Area-ratio exponent of a CF₄ reactive ion etcher, inferred from its self-bias

Problem

A CF₄ reactive ion etcher is driven at a single frequency through a blocking capacitor. The powered electrode has area A₁ and the grounded surface facing the plasma has area A₂. Their ratio is r = A₂/A₁ = 1.50, with standard uncertainty σ_r = 0.03. The potential of the powered electrode relative to ground is −V_b + V_rf cos ωt, where V_b is the magnitude of the self-bias.

Two series, I and II, are taken at two gas pressures, each with N = 4 pairs of readings. The values are made for this exercise and rounded to whole volts.

V_rf (V) | V_b, series I (V) | V_b, series II (V)
200 | 132 | 95
300 | 202 | 139
400 | 264 | 190
500 | 336 | 232

Each reading of V_rf or V_b in each series has an independent relative standard uncertainty ε = 0.01, rounding included. The gain of the dc channel relative to the rf channel has a further relative uncertainty γ = 0.01, common to all readings. Reading, gain and area errors are mutually independent.

Use these premises.

1. Each sheath k = 1, 2 is planar, with thickness s_k and mean voltage V_k. Its mean space charge consists of one positive ion species of charge e and mass M, with no ionisation in the sheath. The ions respond to the mean field. Field and ion velocity vanish at the plasma edge.
2. Both sheaths obey the same law of ion motion and carry the same ion current density J.
3. Each sheath is a linear capacitor, C_k = κε₀A_k/s_k, with a common constant κ. The same rf current passes through both, and the plasma between them is an equipotential.
4. The voltage across each sheath falls to zero once per period.

Tasks: (a) Find J(V, s) for collisionless ions, for a constant mean free path and for a constant mobility. (b) Derive the exponent q in V₁/V₂ = r^q and relate it to the self-bias. (c) Infer q for each series. (d) Propagate the errors. (e) Identify the law of ion motion in each series. (f) Examine the role of equal current densities.

Solution

(a) Sheath laws

Let x run from the plasma edge towards the electrode, let φ(x) be the potential drop from that edge, and let E = dφ/dx. Ions of velocity u have charge density J/u, so Poisson's equation reads

ε₀ dE/dx = J/u.

Without collisions, energy conservation gives u = (2eφ/M)^(1/2). Substitution shows that φ = V(x/s)^(4/3) is a solution with the required edge conditions if

J = (4/9) ε₀ (2e/M)^(1/2) V^(3/2)/s².

This is the Child law.

With collisions, take a local drift law u = KE^m. A constant mobility means m = 1. An ion that restarts from rest after each collision, with constant mean free path λ, has a drift velocity proportional to (eEλ/M)^(1/2), so m = 1/2. One integration gives

E = [(m + 1)Jx/(ε₀K)]^(1/(m+1)).

A second gives V = (m + 1)sE(s)/(m + 2), and therefore

J = [ε₀K/(m + 1)] [(m + 2)/(m + 1)]^(m+1) V^(m+1)/s^(m+2).

All three laws have the form J ∝ V^a/s^b with b > a.

(b) Exponent and self-bias

Let v_k be the plasma potential minus the potential of electrode k. The rf current enters the plasma through one sheath and leaves through the other, so the two voltages oscillate in antiphase. By premise 4 each amplitude equals the mean:

v₁ = V₁(1 − cos ωt), v₂ = V₂(1 + cos ωt).

The powered electrode is at v₂ − v₁, whence V_rf = V₁ + V₂ and V_b = V₁ − V₂.

Equal rf currents require C₁V₁ = C₂V₂, that is, s₁/s₂ = (V₁/V₂)/r. Inserting this in the sheath law gives

J₁/J₂ = (V₁/V₂)^a (s₂/s₁)^b = r^b (V₁/V₂)^(a−b). (1)

With J₁ = J₂,

V₁/V₂ = (A₂/A₁)^q, q = b/(b − a). (2)

Ion motion | a | b | a/b | q
collisionless | 3/2 | 2 | 3/4 | 4
constant mean free path | 3/2 | 5/2 | 3/5 | 5/2
constant mobility | 2 | 3 | 2/3 | 3

Define η = V_b/V_rf and L = ln(V₁/V₂). Then η = (V₁ − V₂)/(V₁ + V₂) = tanh(L/2), and the inversion is

L = ln[(1 + η)/(1 − η)], q = L/ln r, a/b = 1 − 1/q. (3)

The constants M, K, κ and J have cancelled. Since q depends on a and b through their quotient, the self-bias determines a/b and leaves their common scale open.

(c) Inferred values

By (2) and (3), η is independent of the drive amplitude. Each quotient η_i of two readings has a random relative variance 2ε², the same for all, so η is estimated by the plain mean. Its constancy is tested with χ² = Σ(η_i − η)²/(2ε²η²), whose expectation is N − 1 = 3.

Quantity | series I | series II
η | 0.666 | 0.469
χ² | 1.8 | 2.9
V₁/V₂ | 4.99 | 2.77
L | 1.608 | 1.018
q | 3.97 | 2.51
a/b | 0.748 | 0.602

Both values of χ² lie below their expectation, so the readings are consistent with one exponent per series.

(d) Error propagation

Errors are carried to first order. Averaging divides the reading variance by N and leaves the common gain error unchanged:

(σ_η/η)² = 2ε²/N + γ².

Differentiating (3) gives δL = 2δη/(1 − η²) = sinh L · δη/η, so σ_L = sinh L · σ_η/η. With w = (sinh L)/L,

δq/q = w δη/η − δr/(r ln r).

A bias read too high raises q, and an area ratio taken too large lowers it. The independent contributions add in quadrature:

(σ_q/q)² = w²(2ε²/N + γ²) + [σ_r/(r ln r)]². (4)

From a/b = 1 − 1/q, the uncertainty of a/b is σ_q/q².

Quantity | series I | series II
w | 1.49 | 1.18
σ_L | 0.029 | 0.015
σ_q | 0.21 | 0.13
uncertainty of a/b | 0.013 | 0.020
share of the area term in σ_q² | 88 % | 92 %

The relative error of the area ratio is multiplied by 1/ln r = 2.47 and dominates in both series. More voltage readings would not reduce this term.

(e) Identification

For a candidate exponent q₀, the residual L − q₀ ln r has zero expectation. In units of its standard uncertainty it is

z = (L − q₀ ln r)/[σ_L² + (q₀σ_r/r)²]^(1/2).

q₀ | z, series I | z, series II
4 | -0.2 | -7.4
3 | 5.9 | -3.2
5/2 | 10.3 | 0.1

Series I agrees with q = 4 and series II with q = 5/2, each within one standard uncertainty. Every other assignment has |z| > 3.

The identification amounts to comparing each measured η with η = tanh[(q ln r)/2], plotted here against the area ratio for the three laws of ion motion at equal ion current densities. At r = 1.50, series I, with η = 0.666, lies on the collisionless curve, and series II, with η = 0.469, lies on the curve for a constant mean free path. The constant-mobility curve passes between the two points.

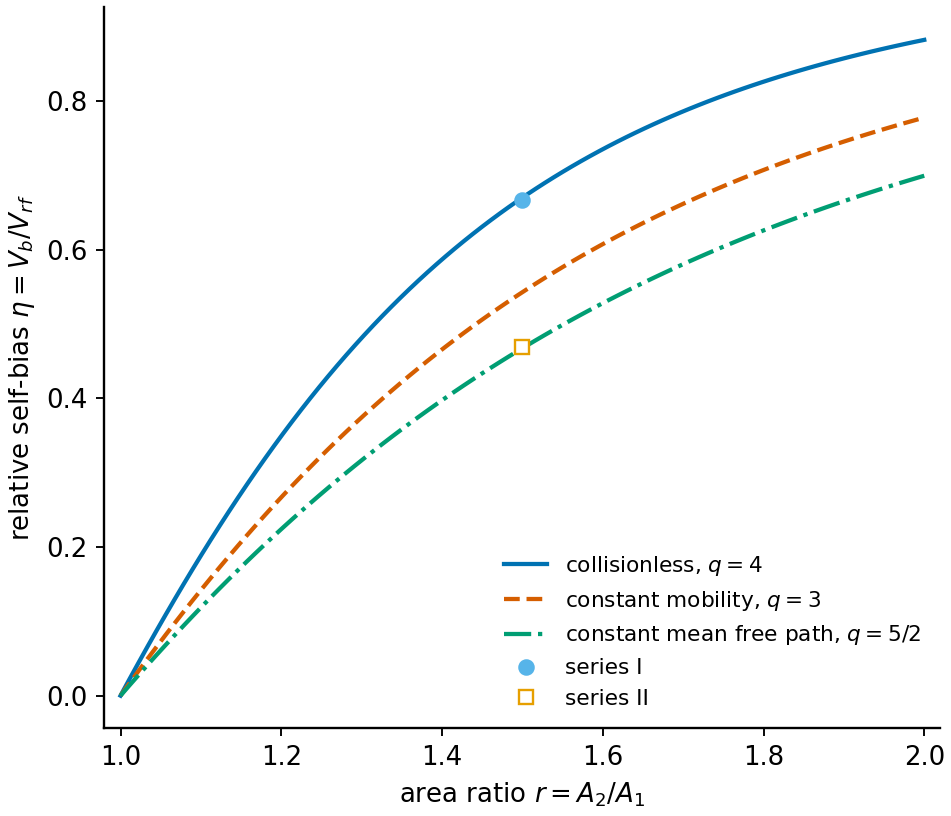

The area error can be eliminated, because both series share the same r. The quotient ρ = q_I/q_II = L_I/L_II does not contain it. The common gain error enters ρ with the factor w_I − w_II, while the reading errors of the two series remain independent:

(σ_ρ/ρ)² = (w_I² + w_II²) 2ε²/N + (w_I − w_II)² γ². (5)

This gives ρ = 1.579 ± 0.022. Pairs of the three laws allow 8/5, 4/3, 6/5, their reciprocals and 1. The result lies 1.0 standard uncertainties from 8/5 and 11.3 from the next candidate, 4/3. It selects the same pair of laws without using the value of r.

With the exponents so fixed, each series returns an area ratio exp(L/q₀), with relative uncertainty σ_L/q₀. Series I gives 1.495 ± 0.011 and series II gives 1.503 ± 0.009. Both lie within σ_r of the geometric value.

(f) Unequal current densities

If the equality in premise 2 is dropped and j = J₁/J₂, equation (1) becomes

L = q ln r − (ln j)/(b − a).

A larger ion current density at the powered electrode thus lowers the exponent inferred from (3). The constant-mobility law would reproduce either series with j = r³ exp(−L), which is 0.676 for series I and 1.22 for series II. The self-bias by itself cannot separate such an imbalance from a change in the law of ion motion.

Under premises 1 to 4, series I has q = 3.97 ± 0.21 and is assigned to collisionless sheaths. Series II has q = 2.51 ± 0.13 and is assigned to sheaths with a constant ion mean free path.